# Isotope ratio for thermal Ge–H and Ge–D dissociation

## Question

Hydrogen atoms terminate Ge atoms at a SiGe interface. Heat breaks a bond by Ge–H → Ge + H, and ageing is counted as the fraction of bonds broken. In a second sample deuterium (D) takes the place of hydrogen (H).

(a) Derive the transition-state rate constant when the bond stretch becomes the reaction coordinate.
(b) Find the ratio $R=k_\mathrm H/k_\mathrm D$ at equal temperature.
(c) Obtain its cold and hot forms, and prove that it falls as temperature rises.
(d) Divide the effect between activation energy and prefactor.
(e) Relate $R$ to the times at which the two samples reach the same broken fraction, and evaluate it for a model Ge–H bond.

## Premises and conventions

The index $i$ stands for H or D. Frequencies $\nu_i$ are ordinary frequencies, in cycles per unit time. $T$ is the absolute temperature, $k_\mathrm B$ the Boltzmann constant, $h$ the Planck constant, and
$$x_i=\frac{h\nu_i}{2k_\mathrm BT}. \tag{1}$$

1. **One potential surface.** In the Born–Oppenheimer approximation the potential energy does not depend on nuclear mass. Both isotopes therefore share the same force constants and the same barrier $E_b$, measured from the potential minimum to the saddle point. $E_b$ contains no zero-point energy.
2. **Harmonic stretch.** In the bonded state the stretch is separable from the other modes and has the levels $h\nu_i(n+\tfrac12)$, $n=0,1,2,\dots$, above the potential minimum. The full harmonic series represents the bonded state at each temperature considered.
3. **Transition state.** At the dividing surface through the saddle point, the stretch has become a classical translation along a coordinate $s$, with effective mass $m_i$. Each outward crossing leads to dissociation, so there is neither tunnelling nor recrossing.
4. **Other modes unchanged.** For each isotope separately, the other modes have the same frequencies at the saddle point as in the bonded state. Their frequencies may differ between H and D.
5. **Thermal population.** The bonded state is in thermal equilibrium at $T$. Electronic excitation and re-formation of bonds are excluded.

## Solution (a): the rate constant

**Partition function of the stretch.** Summing the Boltzmann factors of the levels in premise 2 gives
$$q_i=\sum_{n=0}^{\infty}e^{-2x_i(n+1/2)}=\frac{e^{-x_i}}{1-e^{-2x_i}}=\frac{1}{e^{x_i}-e^{-x_i}}=\frac{1}{2\sinh x_i}. \tag{2}$$
The geometric series converges because $x_i>0$ makes $e^{-2x_i}<1$.

Let $Q_i$ be the partition function of all other modes in the bonded state. Because the stretch is separable, the whole bonded state has the partition function $q_iQ_i$.

**Flux through the dividing surface.** Let $Q_i^\ddagger$ be the partition function of the other modes at the saddle point, with their energies measured from the saddle-point potential. A classical coordinate and its momentum contribute $ds\,dp/h$ states. Relative to the bonded population, the equilibrium population in $ds\,dp$ at the dividing surface is therefore
$$\frac{ds\,dp}{h}\,\frac{Q_i^\ddagger}{q_iQ_i}\,
\exp\!\left[-\frac{E_b+p^2/(2m_i)}{k_\mathrm BT}\right]. \tag{3}$$

A system with outward momentum $p>0$ crosses the surface within a time $dt$ if it lies within a distance $ds=(p/m_i)\,dt$ of it. Inserting this distance, dividing by $dt$ and integrating over outward momenta gives
$$k_i=\frac{1}{h}\,\frac{Q_i^\ddagger}{q_iQ_i}\,e^{-E_b/k_\mathrm BT}
\int_0^\infty\frac{p}{m_i}\,e^{-p^2/(2m_ik_\mathrm BT)}\,dp. \tag{4}$$

With $u=p^2/(2m_i)$ one has $du=(p/m_i)\,dp$, so the integral becomes
$$\int_0^\infty e^{-u/k_\mathrm BT}\,du=k_\mathrm BT. \tag{5}$$
The effective mass has dropped out. A heavier particle crosses more slowly, but its thermal momentum range is wider in compensation. Hence
$$k_i=\frac{k_\mathrm BT}{h}\,\frac{Q_i^\ddagger}{q_iQ_i}\,e^{-E_b/k_\mathrm BT}. \tag{6}$$

**Cancellation of the other modes.** Premise 4 gives $Q_i^\ddagger=Q_i$. With equation (2), the rate constant is
$$\boxed{k_i=\frac{2k_\mathrm BT}{h}\,\sinh\!\left(\frac{h\nu_i}{2k_\mathrm BT}\right)e^{-E_b/k_\mathrm BT}} \tag{7}$$

**Role of the zero-point energy.** Since $2\sinh x_i=e^{x_i}(1-e^{-2x_i})$, equation (7) can also be written
$$k_i=\frac{k_\mathrm BT}{h}\left(1-e^{-h\nu_i/k_\mathrm BT}\right)
\exp\!\left[-\frac{E_b-\tfrac12h\nu_i}{k_\mathrm BT}\right]. \tag{8}$$
The stretch has a zero-point energy $\tfrac12h\nu_i$ in the bonded state and none as a classical translation at the saddle point. The lowest bonded level thus lies $E_b-\tfrac12h\nu_i$ below the saddle-point potential. The bond with the higher stretch frequency starts closer to the top.

## Solution (b): the isotope ratio

At equal temperature, premise 1 makes $E_b$ equal for both isotopes. The factors $2k_\mathrm BT/h$ and $e^{-E_b/k_\mathrm BT}$ cancel in the ratio of the two rate constants:
$$\boxed{R=\frac{k_\mathrm H}{k_\mathrm D}=\frac{\sinh(h\nu_\mathrm H/2k_\mathrm BT)}{\sinh(h\nu_\mathrm D/2k_\mathrm BT)}} \tag{9}$$

The barrier height is not needed for $R$. Equation (6) also shows that the cancellation needs less than premise 4: equality of $Q_i^\ddagger/Q_i$ for the two isotopes suffices for equation (9).

**Frequency ratio.** Model the stretch as a Ge atom of mass $M$ and a hydrogen isotope of mass $M_i$, joined by a spring of force constant $\kappa$. Other forces along the bond are omitted. If the bond is extended by $y$, the spring pulls the two atoms together with force $\kappa y$. Their relative acceleration is
$$\ddot y=-\kappa y\left(\frac1{M_i}+\frac1M\right)=-\frac{\kappa}{\mu_i}\,y,
\qquad \mu_i=\frac{M_iM}{M_i+M}. \tag{10}$$
The frequency is therefore $\nu_i=(2\pi)^{-1}\sqrt{\kappa/\mu_i}$. The common force constant cancels in
$$\rho=\frac{\nu_\mathrm H}{\nu_\mathrm D}=\sqrt{\frac{\mu_\mathrm D}{\mu_\mathrm H}}
=\sqrt{\frac{M_\mathrm D(M_\mathrm H+M)}{M_\mathrm H(M_\mathrm D+M)}}. \tag{11}$$

From equation (10), $1/\mu_i=1/M_i+1/M$. Because $M_\mathrm D>M_\mathrm H$, it follows that $\mu_\mathrm D>\mu_\mathrm H$ and $\rho>1$. Hence $x_\mathrm H>x_\mathrm D$. Since $\sinh$ increases with its argument, $R>1$: the Ge–H bond breaks faster.

The finite mass of Ge makes $(M_\mathrm H+M)/(M_\mathrm D+M)$ smaller than one. Thus $\rho$ is smaller than $\sqrt{M_\mathrm D/M_\mathrm H}$, the value for a fixed Ge atom.

## Solution (c): limits and temperature dependence

**Cold form.** Taking the growing exponential out of each hyperbolic sine gives
$$R=e^{x_\mathrm H-x_\mathrm D}\,\frac{1-e^{-2x_\mathrm H}}{1-e^{-2x_\mathrm D}}. \tag{12}$$
As $T\to0$ at fixed frequencies, both $x_i$ grow without bound and the fraction tends to one. Therefore
$$R\sim\exp\!\left[\frac{h(\nu_\mathrm H-\nu_\mathrm D)}{2k_\mathrm BT}\right]\qquad(T\to0), \tag{13}$$
where $\sim$ means that the quotient of the two sides tends to one. The exponential itself diverges, so $R$ has no finite cold limit within these premises.

**Hot form.** For small $x$, $\sinh x=x(1+x^2/6+\dots)$. Dividing the two expansions gives
$$R=\frac{\nu_\mathrm H}{\nu_\mathrm D}\left[1+\frac{x_\mathrm H^2-x_\mathrm D^2}{6}+\dots\right]
\longrightarrow\frac{\nu_\mathrm H}{\nu_\mathrm D}\qquad(T\to\infty). \tag{14}$$
The omitted terms are of fourth and higher order in the $x_i$. In the same limit equation (7) becomes $k_i\sim\nu_i e^{-E_b/k_\mathrm BT}$. The remaining isotope effect is the ratio of the two attempt frequencies.

**Proof that $R$ falls.** Equation (1) gives $dx_i/dT=-x_i/T$. Differentiating the logarithm of equation (9) yields
$$\frac{d\ln R}{dT}=-\frac{g(x_\mathrm H)-g(x_\mathrm D)}{T},\qquad g(x)=x\coth x. \tag{15}$$
The derivative of $g$ is
$$g'(x)=\coth x-\frac{x}{\sinh^2x}=\frac{\sinh2x-2x}{2\sinh^2x}. \tag{16}$$
For $x>0$ the series of $\sinh2x$ consists of $2x$ and further positive terms, so $g'(x)>0$. As $x_\mathrm H>x_\mathrm D$, the difference in equation (15) is positive and $d\ln R/dT<0$. The ratio falls strictly with temperature, from the diverging form (13) towards $\nu_\mathrm H/\nu_\mathrm D$.

**Bounds at finite temperature.** A strictly falling function lies above its limit at $T\to\infty$, so $R>\rho$. In equation (12) the numerator of the fraction exceeds its denominator, so $R>e^{x_\mathrm H-x_\mathrm D}$.

For an upper bound, consider $(1-e^{-2x})/x$. Its derivative is
$$\frac{d}{dx}\,\frac{1-e^{-2x}}{x}=\frac{e^{-2x}\,(1+2x-e^{2x})}{x^2}<0, \tag{17}$$
because $e^{2x}>1+2x$ for $x>0$. The value of this function at $x_\mathrm H$ is thus below that at $x_\mathrm D$, which makes the fraction in equation (12) smaller than $x_\mathrm H/x_\mathrm D=\rho$. Altogether,
$$\max\!\left(\rho,\;e^{x_\mathrm H-x_\mathrm D}\right)<R<\rho\,e^{x_\mathrm H-x_\mathrm D}. \tag{18}$$

## Solution (d): activation energy and prefactor

Define the local activation energy by $E_i=k_\mathrm BT^2\,d\ln k_i/dT$. The logarithm of equation (7) is
$$\ln k_i=\ln\frac{2k_\mathrm BT}{h}+\ln\sinh x_i-\frac{E_b}{k_\mathrm BT}. \tag{19}$$
Its three terms have the temperature derivatives $1/T$, $-(x_i/T)\coth x_i$ and $E_b/(k_\mathrm BT^2)$. Hence
$$E_i=E_b+k_\mathrm BT-\frac{h\nu_i}{2}\coth x_i. \tag{20}$$
Subtracting the result for H from that for D removes the barrier:
$$\Delta E=E_\mathrm D-E_\mathrm H=k_\mathrm BT\,\bigl[g(x_\mathrm H)-g(x_\mathrm D)\bigr]>0. \tag{21}$$

**Cold limit of $\Delta E$.** Since $g(x)-x=2x/(e^{2x}-1)$ tends to zero at large $x$, $\Delta E$ tends to $\tfrac12h(\nu_\mathrm H-\nu_\mathrm D)$. This is the difference in zero-point energy.

**Hot limit of $\Delta E$.** For small $x$, $g(x)=1+x^2/3+\dots$. To leading order,
$$\Delta E\simeq\frac{h^2(\nu_\mathrm H^2-\nu_\mathrm D^2)}{12k_\mathrm BT}, \tag{22}$$
which tends to zero as $T\to\infty$.

**Prefactors.** Define the local prefactor $A_i$ by $k_i=A_ie^{-E_i/k_\mathrm BT}$. The ratio then separates into
$$R=\frac{A_\mathrm H}{A_\mathrm D}\,e^{\Delta E/k_\mathrm BT},\qquad
\frac{A_\mathrm H}{A_\mathrm D}=e^{f(x_\mathrm H)-f(x_\mathrm D)},\qquad
f(x)=\ln\sinh x-x\coth x. \tag{23}$$
Differentiation gives $f'(x)=x/\sinh^2x>0$, so $A_\mathrm H>A_\mathrm D$ at finite temperature.

At large $x$, $f(x)$ tends to $-\ln2$ for both isotopes, and the prefactor ratio tends to one. At small $x$, $f(x)$ approaches $\ln x-1$, and the prefactor ratio tends to $x_\mathrm H/x_\mathrm D=\nu_\mathrm H/\nu_\mathrm D$. The isotope effect therefore passes from the activation energy in the cold limit to the prefactor in the hot limit.

## Solution (e): ageing times and numerical illustration

**Ratio of ageing times.** Let $N_i(t)$ be the number of intact bonds, all with the same rate constant. Premise 5 excludes re-formation, so at constant temperature
$$\frac{dN_i}{dt}=-k_iN_i,\qquad N_i(t)=N_i(0)\,e^{-k_it}. \tag{24}$$
The broken fraction reaches a chosen value $\phi$, with $0<\phi<1$, when $e^{-k_it_i}=1-\phi$. Thus
$$t_i=\frac{-\ln(1-\phi)}{k_i},\qquad \frac{t_\mathrm D}{t_\mathrm H}=\frac{k_\mathrm H}{k_\mathrm D}=R. \tag{25}$$
The chosen fraction cancels. Deuterium lengthens the time to each such fraction by the same factor.

**Model data.** The temperature is 400 K. The Ge–H stretch of the model interface has an assumed wavenumber $\tilde\nu_\mathrm H=\nu_\mathrm H/c$ of 2000 cm⁻¹, where $c$ is the speed of light. The given masses are 1.0078 amu for H, 2.0141 amu for D and 72.63 amu for Ge. The H sample is given to reach the chosen broken fraction after 1000 s.

**Frequencies.** Equation (11) gives $\rho=$ 1.404. The Ge–D stretch of the model then lies at $\tilde\nu_\mathrm D=\tilde\nu_\mathrm H/\rho=$ 1424 cm⁻¹. With $x_i=hc\tilde\nu_i/(2k_\mathrm BT)$, the arguments are $x_\mathrm H=$ 3.597 and $x_\mathrm D=$ 2.562.

**Results.**

| Quantity | Equation | Value |
|---|---|---|
| Isotope ratio $R$ | (9) | 2.831 |
| Cold form $e^{x_\mathrm H-x_\mathrm D}$ | (13) | 2.816 |
| Hot limit $\nu_\mathrm H/\nu_\mathrm D$ | (14) | 1.404 |
| Activation-energy difference $\Delta E$ | (21) | 34.8 meV |
| Prefactor ratio $A_\mathrm H/A_\mathrm D$ | (23) | 1.031 |
| Time for the D sample, $t_\mathrm D=Rt_\mathrm H$ | (25) | 2830 s |

The ratio exceeds its cold form by 0.52 percent, and it satisfies both bounds in equation (18). The activation-energy factor $e^{\Delta E/k_\mathrm BT}=$ 2.745 is larger than the prefactor ratio. At this temperature the model's isotope effect thus comes mainly from the difference in activation energy. These values belong to the model bond with the assumed stretch wavenumber: its Ge–H form breaks 2.83 times as fast as its Ge–D form.

The passage from the cold form (13) to the hot limit (14), derived in solution (c), is plotted against temperature for this model bond, with $\tilde\nu_\mathrm H$ held at 2000 cm⁻¹ and the masses at their given values. At the cold end $R$ practically coincides with its cold form. On heating, the cold form drops below the hot limit, while $R$ stays above both and levels off towards $\nu_\mathrm H/\nu_\mathrm D$.

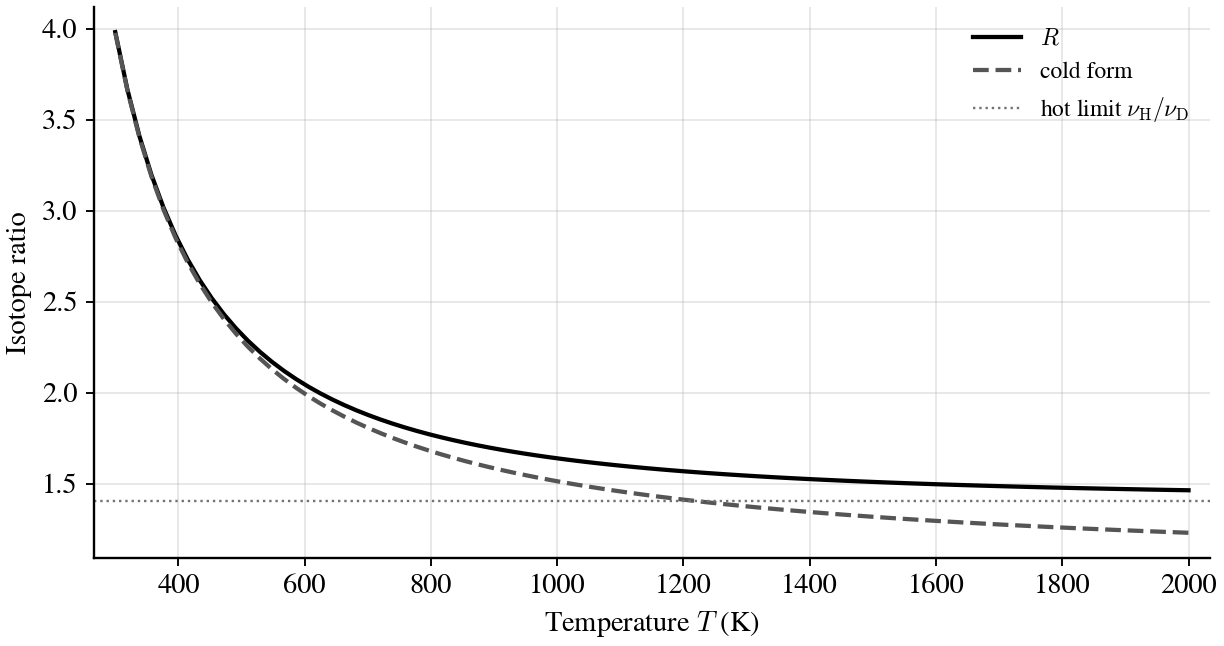

